**Field shielding in the junction-barrier Schottky channel: a 650 V 4H-SiC trench cell**

**PROBLEM**

A trench junction-barrier Schottky rectifier has n-type channels of width s = 1.5 µm between p+ walls of depth x_j = 2 µm. Metal covers the channel top and is joined electrically to the walls. The reverse voltage is V_R = 650 V.

The model cell has these assumed parameters:
- donor density N_D = 10¹⁶ cm⁻³ in channel and drift layer
- relative permittivity ε_r = 10, so ε = ε_r ε₀
- built-in voltage of the wall junction V_bi = 3 V
- built-in voltage of the metal contact V_bm = 1 V
- drift-layer thickness below the walls t = 5 µm

The compiled band gap of 4H-SiC is 3.26 eV (Deguchi 2016, temperature not stated).

Find:
(a) the pinch-off voltage;
(b) the field at the centre of the metal contact for a very deep channel, with walls and metal at one potential;
(c) the same field at the stated depth, with the drift-region field included;
(d) the change when the two built-in voltages differ;
(e) the depth at which the drift-region share falls to one tenth of result (b).

Conventions: x runs across the channel from 0 to s, and y runs down from the metal at y = 0 to the channel mouth at y = x_j. The symbol φ is the electrostatic potential, and F = ∂φ/∂y at y = 0, x = s/2. A positive F means a field vector pointing towards the metal. The cell is uniform in the third direction.

**SOLUTION, AS MARGIN COMMENTS**

**1. Beside "the channel pinches off": which voltage fills half the width?**

Take the p+ walls as equipotentials, with no voltage drop inside them. Far from metal and mouth, each wall depletes a layer of width w. Integrating Poisson's equation across that layer gives

V + V_bi = q N_D w²/(2ε).

The two layers meet when w = s/2, hence

V_P = q N_D s²/(8ε) − V_bi.

The numbers follow in two steps:

q N_D/ε = 18.1 V/µm²
q N_D s²/(8ε) = 5.09 V

**(a) V_P = 5.09 V − 3 V = 2.09 V.**

The sign is positive, so the channel is open at zero bias. Its undepleted width is then s − 2√(2εV_bi/(q N_D)) = 0.348 µm.

The assumed V_bi respects the band gap. With both Fermi levels inside the gap, q V_bi has to be smaller than E_g, and 3 eV is smaller than 3.26 eV.

**2. Beside "after pinch-off": where does further voltage go?**

In a long, fully depleted channel the potential above the walls is

φ = q N_D x(s − x)/(2ε).

Its maximum, at x = s/2, is q N_D s²/(8ε). This expression contains no applied voltage. Additional reverse voltage therefore drops nearer the mouth and below it. Since V_R exceeds V_P, the remaining comments take the whole channel as depleted, with charge density q N_D.

**3. Beside "the drift-region field": what is prescribed at the mouth?**

The model prescribes a uniform slope ∂φ/∂y = E_m at y = x_j. For E_m it takes the field of a planar p+ junction at that depth, on a fully depleted drift layer of thickness t. The field falls linearly through the layer, so with a total drop V_R + V_bi

V_R + V_bi = E_m t − q N_D t²/(2ε),

E_m = (V_R + V_bi)/t + q N_D t/(2ε).

The two terms are 131 V/µm and 45.2 V/µm, so

E_m = 176 V/µm.

At the bottom of the layer the field is still E_m − q N_D t/ε = 85.4 V/µm. It is positive, which agrees with full depletion.

**4. Beside "expand in a Fourier series": the missing mode equation**

Put walls and metal at φ = 0 for now. Functions sin(nπx/s) vanish on both walls. On 0 < x < s a constant 1 has the coefficients

(2/s) ∫₀ˢ sin(nπx/s) dx = 4/(nπ) for odd n, and 0 for even n.

Write φ = Σ φ_n(y) sin(nπx/s) and κ = nπ/s. For odd n, Poisson's equation becomes

φ_n″ − κ²φ_n = −r_n, with r_n = 4q N_D/(nπε).

The boundary conditions are φ_n(0) = 0 and φ_n′(x_j) = e_n, with e_n = 4E_m/(nπ). The solution is

φ_n = (r_n/κ²) {1 − cosh[κ(x_j − y)]/cosh(κx_j)} + (e_n/κ) sinh(κy)/cosh(κx_j).

Differentiation at the metal gives

φ_n′(0) = (r_n/κ) tanh(κx_j) + e_n/cosh(κx_j).

The first term comes from donors in the channel, the second from the field at the mouth.

**5. Beside "at the centre": where the alternating signs come from**

Put n = 2k + 1 with k = 0, 1, 2, … At x = s/2 the sine equals (−1)^k. With α = πx_j/s,

F = F_N + F_m,

F_N = (4/π²)(q N_D s/ε) Σ (−1)^k tanh(nα)/n²,

F_m = (4E_m/π) Σ (−1)^k/[n cosh(nα)].

Let x_j/s grow without bound at fixed s, N_D and E_m. Each tanh tends to 1 and F_m tends to 0. The remaining sum is the Catalan constant

G = 1 − 1/3² + 1/5² − 1/7² + … = 0.91597.

The deep-channel limit is therefore

F_∞ = (4G/π²) q N_D s/ε = 0.371 q N_D s/ε.

With q N_D s/ε = 27.1 V/µm,

**(b) F_∞ = 10.1 V/µm.**

**6. Beside "the centre field": is it the largest along the contact?**

For the deep-channel donor term, set θ = πx/s. The field along the metal is proportional to

H(θ) = Σ sin(nθ)/n², summed over odd n.

For 0 < θ < π its derivative is

H′(θ) = Σ cos(nθ)/n = ½ ln cot(θ/2).

This is positive before θ = π/2 and negative after it, so this term has its maximum at the centre. Since H(0) = 0 and H(π/2) = G, integration also gives

G = ½ ∫ ln cot(θ/2) dθ, from 0 to π/2.

**7. Beside "enters as exp(−πx_j/s)": the prefactor matters**

For large α, 1/cosh α tends to 2 exp(−α), and the first mode leads the sum. Thus

F_m ≈ (8/π) E_m exp(−πx_j/s).

The exponential multiplies the mouth field, and its prefactor is 8/π. Here

α = 4.19
exp(−α) = 0.0152
(8/π) exp(−α) = 0.0386

The leading expression gives 6.79 V/µm. It agrees with the full sum to within one part in a thousand. At the stated depth the two sums are

F_N = 10.1 V/µm,
F_m = 6.79 V/µm.

**(c) F = F_N + F_m = 16.9 V/µm.**

The mouth contributes more than half as much as the donors. A small exponential does not by itself make the drift-region field unimportant, because E_m is much larger than F_∞: their ratio is 17.5. The contact field is nevertheless less than one tenth of the mouth field.

**8. Beside "take the mouth field as uniform": what another profile does**

Suppose the slope at the mouth is nowhere above E_m. Subtract its potential from the potential of the uniform case. The difference u obeys Laplace's equation, vanishes on walls and metal, and has ∂u/∂y ≥ 0 at the mouth.

By the maximum principle, a negative minimum of u would have to lie on the mouth. Hopf's lemma would then require ∂u/∂y < 0 there, which is a contradiction. Hence u ≥ 0 throughout the channel, and its slope at the metal is not negative. The uniform profile thus gives an upper bound on F for all such profiles with the same charge and the same wall and metal potentials.

**9. Beside "walls and metal at one potential": joined conductors can differ**

An electrical joint equalises Fermi levels. The electrostatic potentials in the depletion problem also contain the built-in voltages. Relative to neutral n-type material, the wall lies lower by V_R + V_bi and the metal by V_R + V_bm. The wall is therefore below the metal by

Δ = V_bi − V_bm = 2.00 V.

Keep the metal at zero and put the walls at −Δ. The added potential satisfies Laplace's equation and has zero slope at the mouth:

φ_Δ = −Δ + Σ [4Δ/(nπ)] sin(nπx/s) cosh[κ(x_j − y)]/cosh(κx_j), over odd n.

Differentiate at y > 0, where the series converges rapidly, and then let y approach 0. The identity

sinh(a − b)/cosh a = exp(−b) − exp(−a) cosh b/cosh a, with a = κx_j and b = κy,

separates the deep-channel part. For that part, use

Σ (−1)^k exp(−nz) = 1/(2 cosh z), z = πy/s > 0,

which tends to 1/2 as z → 0. The change in contact field is

F_Δ = −(2Δ/s) {1 − 2 Σ (−1)^k exp(−nα)/cosh(nα)}.

The factor outside the braces is −2.67 V/µm. With the depth correction,

**(d) F_Δ = −2.66 V/µm, and the corrected field is F + F_Δ = 14.2 V/µm.**

The lower wall potential reduces the centre field. Equal potentials are recovered when V_bi = V_bm.

**10. Beside "make the trench deeper": solve for the depth**

Hold s, N_D and E_m fixed, and keep the first mode of F_m. The required depth x* satisfies

(4E_m/π)/cosh(πx*/s) = F_∞/10.

Therefore

x* = (s/π) arcosh[40E_m/(πF_∞)].

The argument is 222, and s/π = 0.477 µm.

**(e) x* = 2.91 µm.**

This depth exceeds the stated x_j by 0.911 µm. In the first mode at large depth, each added s/π divides the mouth contribution by e, while F_∞ stays fixed.

The trench depth x_j is varied in the plot of F, F_N and F_m, with walls and metal at one potential and with s = 1.5 µm, N_D = 10¹⁶ cm⁻³, ε_r = 10 and E_m = 176 V/µm held fixed. The donor term F_N levels off, while the drift-region term F_m keeps falling, almost as a straight line on the logarithmic scale, and reaches F_∞/10 at x* = 2.91 µm. In shallow trenches F_m makes up most of the total field F; in deep ones F merges with F_N.

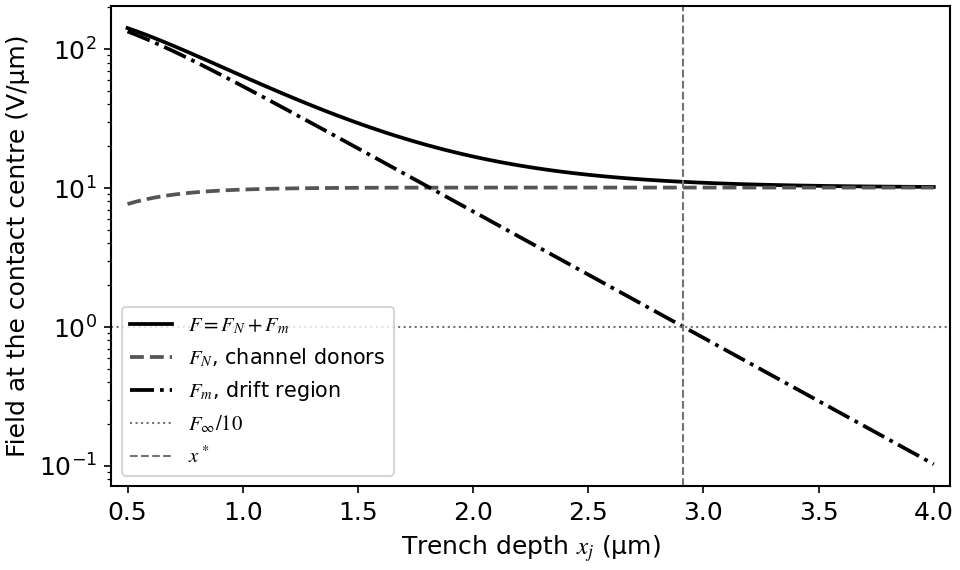

